## Ring-field astigmatism of the Offner relay

### Premises and conventions

An Offner relay consists of a concave spherical mirror of radius $R$, used twice, and a convex spherical mirror of radius $\rho$, used once in between. Both spheres have the same centre $C$, and the medium between them is homogeneous. The classical choice is $\rho=R/2$. The derivation keeps $\rho$ free until the end, because the correction of the astigmatism consists in changing it.

Take $C$ as origin and let the $z$ axis point from $C$ to the mirror vertices. The object plane is $z=0$. The object point $O$ lies at height $h$ in the meridional plane, so in coordinates $(z,y)$ it is $O=(0,h)$. The chief ray is telecentric on the object side: it leaves $O$ parallel to $+z$. The mirrors are caps of their spheres, cut so that this ray and its neighbours meet the concave, the convex and again the concave mirror, with no obstruction. Take $0<h<R/2$ and $h<\rho<R$.

The treatment is geometrical and concerns infinitesimally narrow bundles around the chief ray. No small-angle approximation is made for the chief ray itself.

A ray in the meridional plane with direction angle $\alpha$ is described by

$$
\mathbf d=(\cos\alpha,\sin\alpha),\qquad \mathbf n=(-\sin\alpha,\cos\alpha),\qquad \mathbf r=p\,\mathbf n+s\,\mathbf d .
$$

Here $p$ is the signed distance of the ray from $C$, and $s$ is the position along the ray, counted in the direction of travel from the foot of the perpendicular dropped from $C$. Foci are located on the straight line that carries the final ray.

### Step 1: reflection conserves the distance from the centre

From the definition, $p=\mathbf r\cdot\mathbf n$ takes the form

$$
p=y\,d_z-z\,d_y .
$$

At a sphere centred on $C$ the surface normal is parallel to $\mathbf r$, so the law of reflection adds to $\mathbf d$ a vector parallel to $\mathbf r=(z,y)$. Such a vector contributes $yz-zy=0$ to $p$. Hence $p$ is the same before and after each reflection.

At a sphere of radius $a$, the decomposition of $\mathbf r$ gives $s=\pm\sqrt{a^2-p^2}$, so the sine of the angle of incidence is $p/a$. The angles of incidence on the two mirrors are therefore

$$
\theta=\arcsin\frac pR,\qquad \varphi=\arcsin\frac p\rho ,
$$

and $\theta$ has the same value at both concave reflections.

### Step 2: direction of the final ray

Let the point of reflection have polar angle $\psi$. Reflection reverses the component of $\mathbf d$ along the normal and keeps the tangential one, so the angle $\alpha-\psi$ becomes $\pi-(\alpha-\psi)$:

$$
\alpha'=2\psi+\pi-\alpha .
$$

- **Concave mirror.** The ray arrives from inside, at $s=R\cos\theta$. Then $\mathbf r/R=\sin\theta\,\mathbf n+\cos\theta\,\mathbf d$, so $\psi=\alpha+\theta$ and $\alpha'=\alpha+\pi+2\theta$.
- **Convex mirror.** The ray arrives from outside, at $s=-\rho\cos\varphi$. Then $\psi=\alpha+\pi-\varphi$ and $\alpha'=\alpha+3\pi-2\varphi$.

Let a ray start from $O$ with direction angle $\varepsilon$. Two concave reflections and one convex reflection add $5\pi+4\theta-2\varphi$. Dropping full turns gives

$$
\alpha_{\rm f}=\varepsilon+\pi-\delta(p),\qquad
\delta(p)=2\arcsin\frac p\rho-4\arcsin\frac pR .
$$

The chief ray has $\varepsilon=0$ and $p=h$. Its final direction deviates from $-z$ by the angle $\delta(h)$, written $\delta$ below.

### Step 3: tangential focus

The tangential focus is the limiting intersection of the final chief ray with its neighbours in the meridional plane. For a ray leaving $O=(0,h)$ at angle $\varepsilon$,

$$
p(\varepsilon)=h\cos\varepsilon,\qquad \left.\frac{dp}{d\varepsilon}\right|_{0}=0 .
$$

It follows that

$$
\left.\frac{d\alpha_{\rm f}}{d\varepsilon}\right|_0=1-\delta'(h)\left.\frac{dp}{d\varepsilon}\right|_0=1 .
$$

Each final ray satisfies $\mathbf r\cdot\mathbf n(\alpha_{\rm f})=p$. The limiting intersection also satisfies the derivative of this equation with respect to $\varepsilon$ at fixed $\mathbf r$. Since $d\mathbf n/d\alpha=-\mathbf d$,

$$
-\mathbf r\cdot\mathbf d\,\frac{d\alpha_{\rm f}}{d\varepsilon}=\frac{dp}{d\varepsilon}
\quad\Longrightarrow\quad \mathbf r\cdot\mathbf d=0
\quad\Longrightarrow\quad s_T=0 .
$$

The tangential focus is the foot of the perpendicular from $C$ to the final ray.

### Step 4: sagittal focus

Rotation about the line $OC$, which is the $y$ axis, leaves $O$ and both spheres unchanged. An infinitesimal rotation turns the initial chief ray out of the meridional plane, and so produces its sagittal neighbours. The final rays are related by the same rotation. They all cross the $y$ axis at the point where the final chief ray crosses it, because points of the rotation axis stay fixed. This point is the sagittal focus.

For the final chief ray, $\alpha_{\rm f}=\pi-\delta$, and thus

$$
\mathbf d=(-\cos\delta,\sin\delta),\qquad \mathbf n=(-\sin\delta,-\cos\delta).
$$

Setting the $z$ coordinate of $h\mathbf n+s\mathbf d$ to zero gives, for $\cos\delta\ne0$,

$$
-h\sin\delta-s_S\cos\delta=0\quad\Longrightarrow\quad s_S=-h\tan\delta .
$$

### Step 5: the astigmatic difference

Define the astigmatism as $A=s_T-s_S$, positive when the light reaches the sagittal focus first. Steps 3 and 4 give

$$
A(h)=h\tan\!\left[2\arcsin\frac h\rho-4\arcsin\frac hR\right].
$$

For the classical radius $\rho=R/2$ this becomes

$$
\boxed{A(h)=h\tan\!\left[2\arcsin\frac{2h}{R}-4\arcsin\frac hR\right]}
$$

With $x=h/R$, the bracket has the derivative $4/\sqrt{1-4x^2}-4/\sqrt{1-x^2}>0$. It rises from 0 at $x=0$ towards $\pi/3$ at $x=1/2$, so the tangent is finite and positive throughout $0<h<R/2$.

For small $x$, use $\arcsin x=x+x^3/6+3x^5/40+\dots$. The linear terms cancel and

$$
\delta=2x^3+\tfrac92x^5+\dots,\qquad
A=\frac{2h^4}{R^3}+\frac{9h^6}{2R^5}+\dots
$$

The cubic term of the tangent first contributes to $\tan\delta$ at order $x^9$, so it does not alter the two terms shown.

### Step 6: correction at a chosen ring height

Let $h_0<R/2$ be the ring height to be corrected, with $\sin\theta_0=h_0/R$. Then $0<\theta_0<\pi/6$ and $0<\varphi<\pi/2$, so $\delta=2\varphi-4\theta_0$ lies between $-2\pi/3$ and $\pi$. In this interval $\tan\delta$ vanishes at $\delta=0$ alone. The condition is $\varphi=2\theta_0$, or

$$
\frac{h_0}{\rho_0}=\sin2\theta_0=\frac{2h_0}{R}\sqrt{1-\frac{h_0^2}{R^2}}
\quad\Longrightarrow\quad
\boxed{\rho_0=\frac{R}{2\sqrt{1-h_0^2/R^2}}}
$$

With this radius both foci coincide at $(0,-h_0)$, and the final chief ray is parallel to the axis.

The radius is now fixed while the field height varies. Because $\delta(h_0)=0$, the slope of the astigmatism at the ring is $h_0\,\delta'(h_0)$. Using $\sqrt{\rho_0^2-h_0^2}=\rho_0\cos2\theta_0$ and $\rho_0=R/(2\cos\theta_0)$,

$$
\left.\frac{dA}{dh}\right|_{h_0}
=h_0\left[\frac{2}{\rho_0\cos2\theta_0}-\frac{4}{R\cos\theta_0}\right]
=\frac{4\sin^3\theta_0}{\cos\theta_0\cos2\theta_0}.
$$

The slope is positive, so $A$ changes sign at the corrected ring.

### Numerical illustration: a broadband packaging relay

Consider a model relay for g-, h- and i-line exposure with $R=$ 800 mm and $h=$ 100 mm. The law of reflection contains no wavelength, so the following values hold for all three lines.

With the classical convex radius of 400 mm, the final chief ray is tilted by $\delta=$ 0.00405 rad. The astigmatic difference is

$A=$ 0.405 mm.

The leading term $2h^4/R^3$ gives 0.391 mm, and the first two terms together give 0.404 mm.

Correction at this ring height requires $\rho_0=$ 403.16 mm, an increase of 3.16 mm over the classical radius. The mirrors remain concentric, so the convex vertex moves by the same amount towards the concave mirror. The slope at the ring is then 0.00813 mm of astigmatism per mm of field height.

For an assumed ring half-width of 2 mm, the closed formula with $\rho=\rho_0$ gives $A=$ −0.0154 mm at the inner edge and $A=$ 0.0171 mm at the outer edge, with $A=0$ at the chosen ring height.

The astigmatic difference $A$ is plotted against the field height $h$ for $R=$ 800 mm, with the convex radius held at the classical 400 mm and at the corrected 403.16 mm. With the classical radius it is positive at every field height $h>0$ shown and grows steeply outwards. With the corrected radius it is negative inside the ring, passes through zero at $h=$ 100 mm and is positive outside.

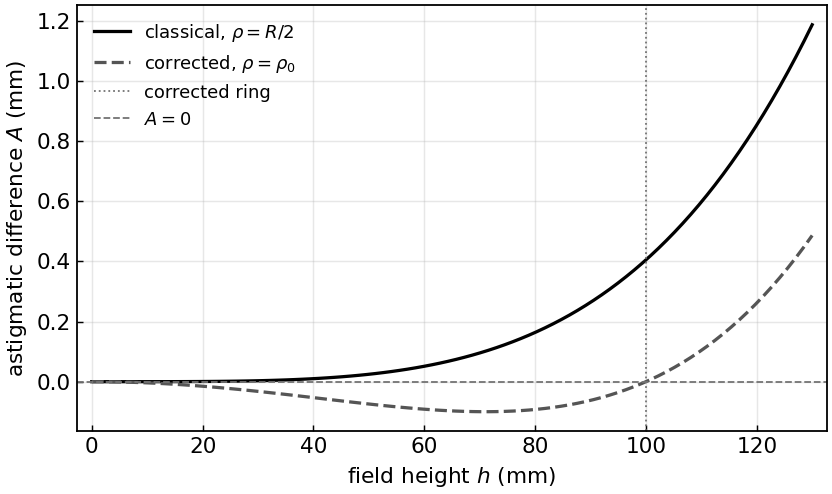

